\section*{Width and absorbance of a Lorentzian line from its second-harmonic signal}

\subsection*{Model and conventions}

A millimetre-wave source is tuned to the centre $\nu_0$ of an isolated rotational line of the process gas OCS, held in a cell at $p=50$~mTorr. The source frequency is modulated at the rate $f$:
\begin{equation}
\nu(t)=\nu_0+a\cos\theta,\qquad \theta=2\pi f t .
\end{equation}
The amplitude $a$ is half the peak-to-peak excursion. Frequencies and widths are ordinary frequencies, not angular ones. The premises are:
\begin{enumerate}
\item The absorbance $A$, defined through the power transmittance $\mathcal T=e^{-A}$, is Lorentzian in the detuning $\Delta=\nu-\nu_0$,
\begin{equation}
A(\Delta)=\frac{A_0}{1+\Delta^2/\gamma^2}.
\end{equation}
The peak absorbance $A_0$ and the half width at half maximum $\gamma$ do not depend on the source power.
\item The response is quasi-static ($f\ll\gamma$, $af\ll\gamma^2$): the transmitted power follows the instantaneous frequency.
\item Source power, empty-cell transmission and detector response do not depend on $\nu$. The detector is linear in power.
\item The gas is optically thin: $\mathcal T=1-A$.
\end{enumerate}
The signal is the $2f$ Fourier amplitude (not the rms value) of the transmittance,
\begin{equation}
S=\frac1\pi\int_0^{2\pi}\mathcal T(\theta)\cos2\theta\,d\theta .
\label{eq:signal}
\end{equation}
The inverse problem is to find $A_0$ and $\gamma$, with their errors, from readings of $S$ at several amplitudes $a$.

\subsection*{The line-centre coefficient}

Define the modulation index $m$ and two auxiliary quantities:
\begin{equation}
m=\frac a\gamma,\qquad s=\sqrt{1+m^2},\qquad r=\frac{s-1}{s+1}.
\end{equation}
Along the modulation cycle $A=A_0L$, with $L=1/(1+m^2\cos^2\theta)$. Insert $2(1+m^2\cos^2\theta)=(s^2+1)+(s^2-1)\cos2\theta$ and use the Poisson kernel series, valid since $0\le r<1$:
\begin{equation}
L=\frac1s\,\frac{1-r^2}{1+2r\cos2\theta+r^2}
=\frac1s\Bigl[1+2\sum_{n=1}^{\infty}(-r)^n\cos2n\theta\Bigr].
\end{equation}
The coefficient of $\cos2\theta$ in $L$ is $-2r/s$. Premise 4 reverses its sign in the transmittance, so
\begin{equation}
S=A_0\,h(m),\qquad
h(m)=\frac{2(s-1)}{s(s+1)}=\frac{2}{m^2}\left[\frac{2+m^2}{\sqrt{1+m^2}}-2\right].
\label{eq:h}
\end{equation}
The limiting forms are
\begin{equation}
h\simeq\frac{m^2}{2}\quad(m\to0),\qquad h\simeq\frac2m\quad(m\to\infty).
\label{eq:limits}
\end{equation}
The first is the second-derivative limit: the Taylor term $\tfrac12A''(0)\,a^2\cos^2\theta$ has the $2f$ amplitude $a^2A''(0)/4=-A_0m^2/2$.

The sensitivity to the width is set by the logarithmic slope of $h$. With $m\,ds/dm=(s^2-1)/s$,
\begin{equation}
\eta\equiv\frac{d\ln h}{d\ln m}
=\frac{s^2-1}{s}\left[\frac1{s-1}-\frac1s-\frac1{s+1}\right]
=\Bigl(1+\frac1s\Bigr)^2-2 .
\label{eq:eta}
\end{equation}
As $m$ grows, $\eta$ falls monotonically from $2$ to $-1$. Its single zero, at $s=1+\sqrt2$, is the maximum of $h$:
\begin{equation}
m_*=\sqrt{2+2\sqrt2}=2.20,\qquad h(m_*)=6-4\sqrt2=0.343.
\end{equation}

\subsection*{Data}

The following readings are made up for the exercise and rounded as data are. The parameters inferred from them belong to a model line and are not measured properties of OCS.
\begin{center}
\begin{tabular}{lcccccc}
\hline
$i$ & 1 & 2 & 3 & 4 & 5 & 6\\
\hline
$a_i$ (kHz) & 200 & 400 & 700 & 1100 & 1800 & 3000\\
$10^3S_i$ & 1.16 & 2.35 & 2.79 & 2.49 & 1.97 & 1.34\\
\hline
\end{tabular}
\end{center}
Each reading has an independent Gaussian error of standard deviation $\sigma$, with $10^3\sigma=0.02$, rounding included. Three independent calibration errors are common to all readings. Their relative standard uncertainties are $u_a=0.5\,\%$ for the scale of $a$, $u_g=1.0\,\%$ for the gain of the detection chain, and $u_p=1.0\,\%$ for the pressure.

\subsection*{What the readings determine}

By \eqref{eq:limits}, $S\simeq\tfrac12a^2A_0/\gamma^2$ at small $m$ and $S\simeq2A_0\gamma/a$ at large $m$. Readings confined to the first limit fix the combination $A_0/\gamma^2$. Readings confined to the second fix the integrated absorbance $I=\int A\,d\Delta=\pi A_0\gamma$. Neither limit by itself separates $A_0$ from $\gamma$.

Take two readings with $a_j>a_i$, and write $h_i$ and $\eta_i$ for the values at $m_i=a_i/\gamma$. Their ratio $\rho=S_j/S_i=h_j/h_i$ is free of $A_0$, and
\begin{equation}
\frac{d\ln\rho}{d\ln\gamma}=\eta_i-\eta_j>0 ,
\label{eq:mono}
\end{equation}
because $\eta$ decreases with $m$. By \eqref{eq:limits}, $\rho$ tends to $a_i/a_j$ as $\gamma\to0$ and to $(a_j/a_i)^2$ as $\gamma\to\infty$. Hence every ratio in the interval
\begin{equation}
\frac{a_i}{a_j}<\rho<\Bigl(\frac{a_j}{a_i}\Bigr)^2
\end{equation}
corresponds to a unique width, and a ratio outside it to none.

Readings 1 and 6 give $\rho=1.155$, between the bounds $0.0667$ and $225$. Solving $h_6/h_1=\rho$ gives $\gamma=311$~kHz, and then $10^3A_0=10^3S_1/h_1=7.99$. The relative errors of the two readings add in quadrature in $\ln\rho$, so to first order \eqref{eq:mono} yields
\begin{equation}
\frac{\sigma_\gamma}{\gamma}=\frac{\sigma\sqrt{S_1^{-2}+S_6^{-2}}}{\eta_1-\eta_6}=1.05\,\% .
\label{eq:two}
\end{equation}

\subsection*{Fit to all readings}

For independent Gaussian errors the likelihood is greatest at the minimum of
\begin{equation}
\chi^2=\frac1{\sigma^2}\sum_{i=1}^{6}\bigl(S_i-A_0h_i\bigr)^2 .
\end{equation}
The model is linear in $A_0$, so $\partial\chi^2/\partial A_0=0$ gives
\begin{equation}
A_0=\frac{\sum_iS_ih_i}{\sum_ih_i^2}.
\label{eq:A}
\end{equation}
Since $\partial h_i/\partial\ln\gamma=-\eta_ih_i$, the condition on the width is $\sum_i(S_i-A_0h_i)h_i\eta_i=0$. Eliminating $A_0$ leaves one equation in $\gamma$:
\begin{equation}
\sum_iS_ih_i\eta_i\,\sum_jh_j^2=\sum_iS_ih_i\,\sum_jh_j^2\eta_j .
\label{eq:gamma}
\end{equation}
Its root at the minimum of $\chi^2$, inserted in \eqref{eq:A}, gives the estimates
\begin{equation}
\hat\gamma=312.6\ \mathrm{kHz},\qquad 10^3\hat A_0=8.06.
\end{equation}
The fitted signal peaks at $a=m_*\hat\gamma=687$~kHz.

\subsection*{How errors in the readings carry through}

Let the readings differ from the error-free values $A_0h_i$ by small relative amounts $e_i$. Let the resulting relative shifts of the estimates be $\alpha=\delta A_0/A_0$ and $\beta=\delta\gamma/\gamma$. These shifts change the $i$th model value by the fraction $\alpha-\eta_i\beta$. With the residuals linearised,
\begin{equation}
\chi^2=\sum_iw_i\,(e_i-\alpha+\eta_i\beta)^2,\qquad w_i=\Bigl(\frac{A_0h_i}{\sigma}\Bigr)^2 .
\label{eq:lin}
\end{equation}
This is a weighted straight-line fit of $e_i$ against $\eta_i$, with intercept $\alpha$ and slope $-\beta$. Define
\begin{equation}
W=\sum_iw_i,\quad
\bar\eta=\frac1W\sum_iw_i\eta_i,\quad
\bar e=\frac1W\sum_iw_ie_i,\quad
V=\sum_iw_i(\eta_i-\bar\eta)^2 .
\end{equation}
Write the bracket in \eqref{eq:lin} as $e_i-(\alpha-\bar\eta\beta)+(\eta_i-\bar\eta)\beta$. Because $\sum_iw_i(\eta_i-\bar\eta)=0$, the unknowns $\alpha-\bar\eta\beta$ and $\beta$ decouple, and the minimum lies at
\begin{equation}
\beta=-\frac1V\sum_iw_i(\eta_i-\bar\eta)\,e_i,\qquad \alpha=\bar e+\bar\eta\,\beta .
\label{eq:map}
\end{equation}
This map holds to first order for any small $e_i$, random or systematic.

For the noise, $\langle e_ie_j\rangle=\delta_{ij}/w_i$. Then $\bar e$ has variance $1/W$ and $\beta$ has variance $1/V$. Their covariance is proportional to $\sum_iw_i(\eta_i-\bar\eta)$ and vanishes. Therefore
\begin{equation}
\langle\beta^2\rangle=\frac1V,\qquad
\langle\alpha^2\rangle=\frac1W+\frac{\bar\eta^2}{V},\qquad
\langle\alpha\beta\rangle=\frac{\bar\eta}{V}.
\label{eq:cov}
\end{equation}
The relative error of $I$ is $\alpha+\beta$, with variance $1/W+(1+\bar\eta)^2/V$.

Two rules for choosing the amplitudes follow. A precise width needs a large $V$, that is, strong readings at widely different $\eta$. Uncorrelated estimates need $\bar\eta=0$, which for distinct amplitudes requires readings on both sides of $m_*$.

Evaluated at the fitted parameters:
\begin{center}
\begin{tabular}{ccccc}
\hline
$i$ & $m_i$ & $\eta_i$ & $w_i/W$ & $(S_i-\hat A_0h_i)/\sigma$\\
\hline
1 & $0.64$ & $1.394$ & $0.051$ & $-0.07$\\
2 & $1.28$ & $0.611$ & $0.210$ & $-0.48$\\
3 & $2.24$ & $-0.018$ & $0.288$ & $1.28$\\
4 & $3.52$ & $-0.379$ & $0.238$ & $-1.19$\\
5 & $5.76$ & $-0.628$ & $0.144$ & $0.92$\\
6 & $9.60$ & $-0.782$ & $0.069$ & $-0.82$\\
\hline
\end{tabular}
\end{center}
Here $\bar\eta=-0.041$. The noise gives relative standard errors of $0.70\,\%$ in $\gamma$, $0.39\,\%$ in $A_0$ and $0.77\,\%$ in $I$. The error of the width is smaller than the two-reading value \eqref{eq:two}. The correlation coefficient of $\hat A_0$ and $\hat\gamma$ is $-0.07$. Reading 3, next to the maximum of $h$, supplies $29\,\%$ of $W$ but less than $1\,\%$ of $V$: the strongest signal constrains the absorbance and adds little to the width.

In the linearised problem the residuals are the projection of six independent unit Gaussians onto a four-dimensional subspace. The minimum $\chi^2$ thus has mean $4$ and standard deviation $\sqrt8$. The fit gives $\chi^2=4.8$, within one standard deviation of the mean.

The signal $S$ is plotted against the modulation amplitude $a$ on a logarithmic axis, with the six readings and the fitted curve $\hat A_0h(a/\hat\gamma)$ for $\hat\gamma=312.6$~kHz and $10^3\hat A_0=8.06$. A change of $A_0$ scales the curve vertically, whereas a change of $\gamma$ shifts it sideways. The readings on the two flanks therefore fix the width, while reading 3, next to the maximum at $a=687$~kHz, constrains almost only the absorbance.

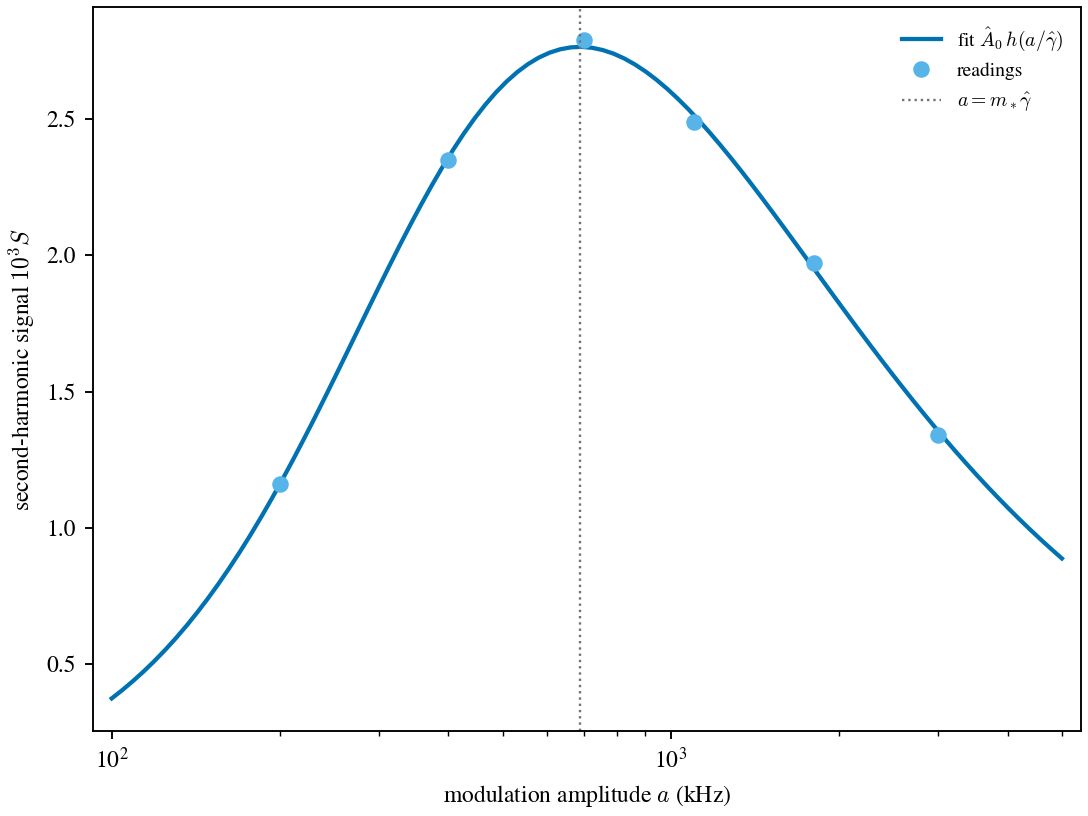

\subsection*{Systematic errors}

Each effect below is a pattern $e_i$ to be inserted in \eqref{eq:map}. A pattern linear in $\eta_i$ is absorbed by $\alpha$ and $\beta$ and leaves the residuals unchanged to first order.

\paragraph{Calibration.} A gain too high by the fraction $g$ gives $e_i=g$, so $\alpha=g$ and $\beta=0$. True amplitudes that exceed the nominal ones by the fraction $\kappa$ give $e_i=\kappa\eta_i$, so $\alpha=0$ and $\beta=-\kappa$. The gain error passes into $A_0$ and the amplitude error into $\gamma$, and $\chi^2$ detects neither.

\paragraph{Finite optical depth.} Relax premise 4 by one order: $\mathcal T=1-A_0L+\tfrac12A_0^2L^2$. Differentiation of $L$ gives $L^2=L+\tfrac12m\,\partial L/\partial m$, so the $2f$ coefficient of $L^2$ is $-h(1+\eta/2)$. From \eqref{eq:signal},
\begin{equation}
e_i=-\frac{A_0}{2}\Bigl(1+\frac{\eta_i}{2}\Bigr),\qquad
\alpha_{\mathrm{od}}=-\frac{A_0}{2},\qquad
\beta_{\mathrm{od}}=\frac{A_0}{4}.
\end{equation}
With $\hat A_0$ inserted, $\alpha_{\mathrm{od}}=-0.40\,\%$ and $\beta_{\mathrm{od}}=0.20\,\%$.

\paragraph{Doppler broadening.} Relax premise 1: let the profile be the Lorentzian convolved with the Gaussian distribution of Doppler shifts of a Maxwellian gas. From here on $A_0$ and $\gamma$ describe the Lorentzian before convolution. The Gaussian has the standard deviation
\begin{equation}
\sigma_D=\frac{\nu_0}{c}\sqrt{\frac{k_BT}{M}} .
\end{equation}
For a temperature $T=300$~K, a molecular mass $M=60$~amu and an assumed model line frequency $\nu_0=60$~GHz, $\sigma_D=40.8$~kHz. The expansion parameter is $\epsilon=\sigma_D/\gamma$, equal to $0.131$ at the fitted width.

Averaging the Taylor series of $A$ over the Doppler shift gives $A+\tfrac12\sigma_D^2\,\partial_\Delta^2A+O(A_0\epsilon^4)$. Write $A=A_0\gamma P$ with $P=\gamma/(\gamma^2+\Delta^2)$. This function obeys $\partial_\Delta^2P=-\partial_\gamma^2P$, and by \eqref{eq:h} its line-centre $2f$ coefficient is $-h/\gamma$. With $R=\sqrt{a^2+\gamma^2}$ and $a$ held fixed,
\begin{equation}
\frac h\gamma=\frac{2}{a^2}\Bigl(2R-\frac{a^2}{R}-2\gamma\Bigr),\qquad
\frac{\partial^2}{\partial\gamma^2}\frac h\gamma=\frac{6a^2}{R^5}.
\end{equation}
The signal therefore changes by $-\tfrac12\sigma_D^2A_0\gamma\cdot6a^2/R^5=-3A_0\epsilon^2m^2/s^5$. Division by $A_0h$ gives, to order $\epsilon^2$,
\begin{equation}
e_i=-\frac32\,\epsilon^2\,\frac{(s_i+1)^2}{s_i^4}.
\label{eq:doppler}
\end{equation}
The relative loss is greatest at small $m$, where it tends to $6\epsilon^2$. Inserting \eqref{eq:doppler} in \eqref{eq:map} gives $\alpha_D=-1.28\,\%$ and $\beta_D=2.48\,\%$.

The part of this pattern that the fit does not absorb raises the mean of $\chi^2$ by the minimum of \eqref{eq:lin}, here $1.4$. This is less than the standard deviation $\sqrt8$, whereas $\beta_D$ exceeds three times the noise error of the width. An acceptable $\chi^2$ thus does not exclude a significant Doppler bias.

\subsection*{Result}

To first order the biases add and are removed by
\begin{equation}
\gamma=\hat\gamma\,(1-\beta_{\mathrm{od}}-\beta_D),\qquad
A_0=\hat A_0\,(1-\alpha_{\mathrm{od}}-\alpha_D).
\end{equation}
Treat $T$, $M$ and $\nu_0$ as error-free, and drop products of a bias with an error. The calibration variances then add to those of \eqref{eq:cov}: $u_a^2$ for $\gamma$, $u_g^2$ for $A_0$, and both for $I$. Taking the Lorentzian width proportional to pressure, $\gamma=Cp$, defines a broadening coefficient $C$ with relative variance $1/V+u_a^2+u_p^2$. Under premises 2 and 3, and to first order in $A_0$ and $\epsilon^2$, the model line has the following parameters and standard uncertainties:
\begin{equation}
\begin{aligned}
\gamma&=(304.2\pm2.6)\ \mathrm{kHz},\\
10^3A_0&=8.19\pm0.09,\\
I&=(7.83\pm0.11)\ \mathrm{kHz},\\
C&=(6.08\pm0.08)\ \mathrm{MHz/Torr}.
\end{aligned}
\end{equation}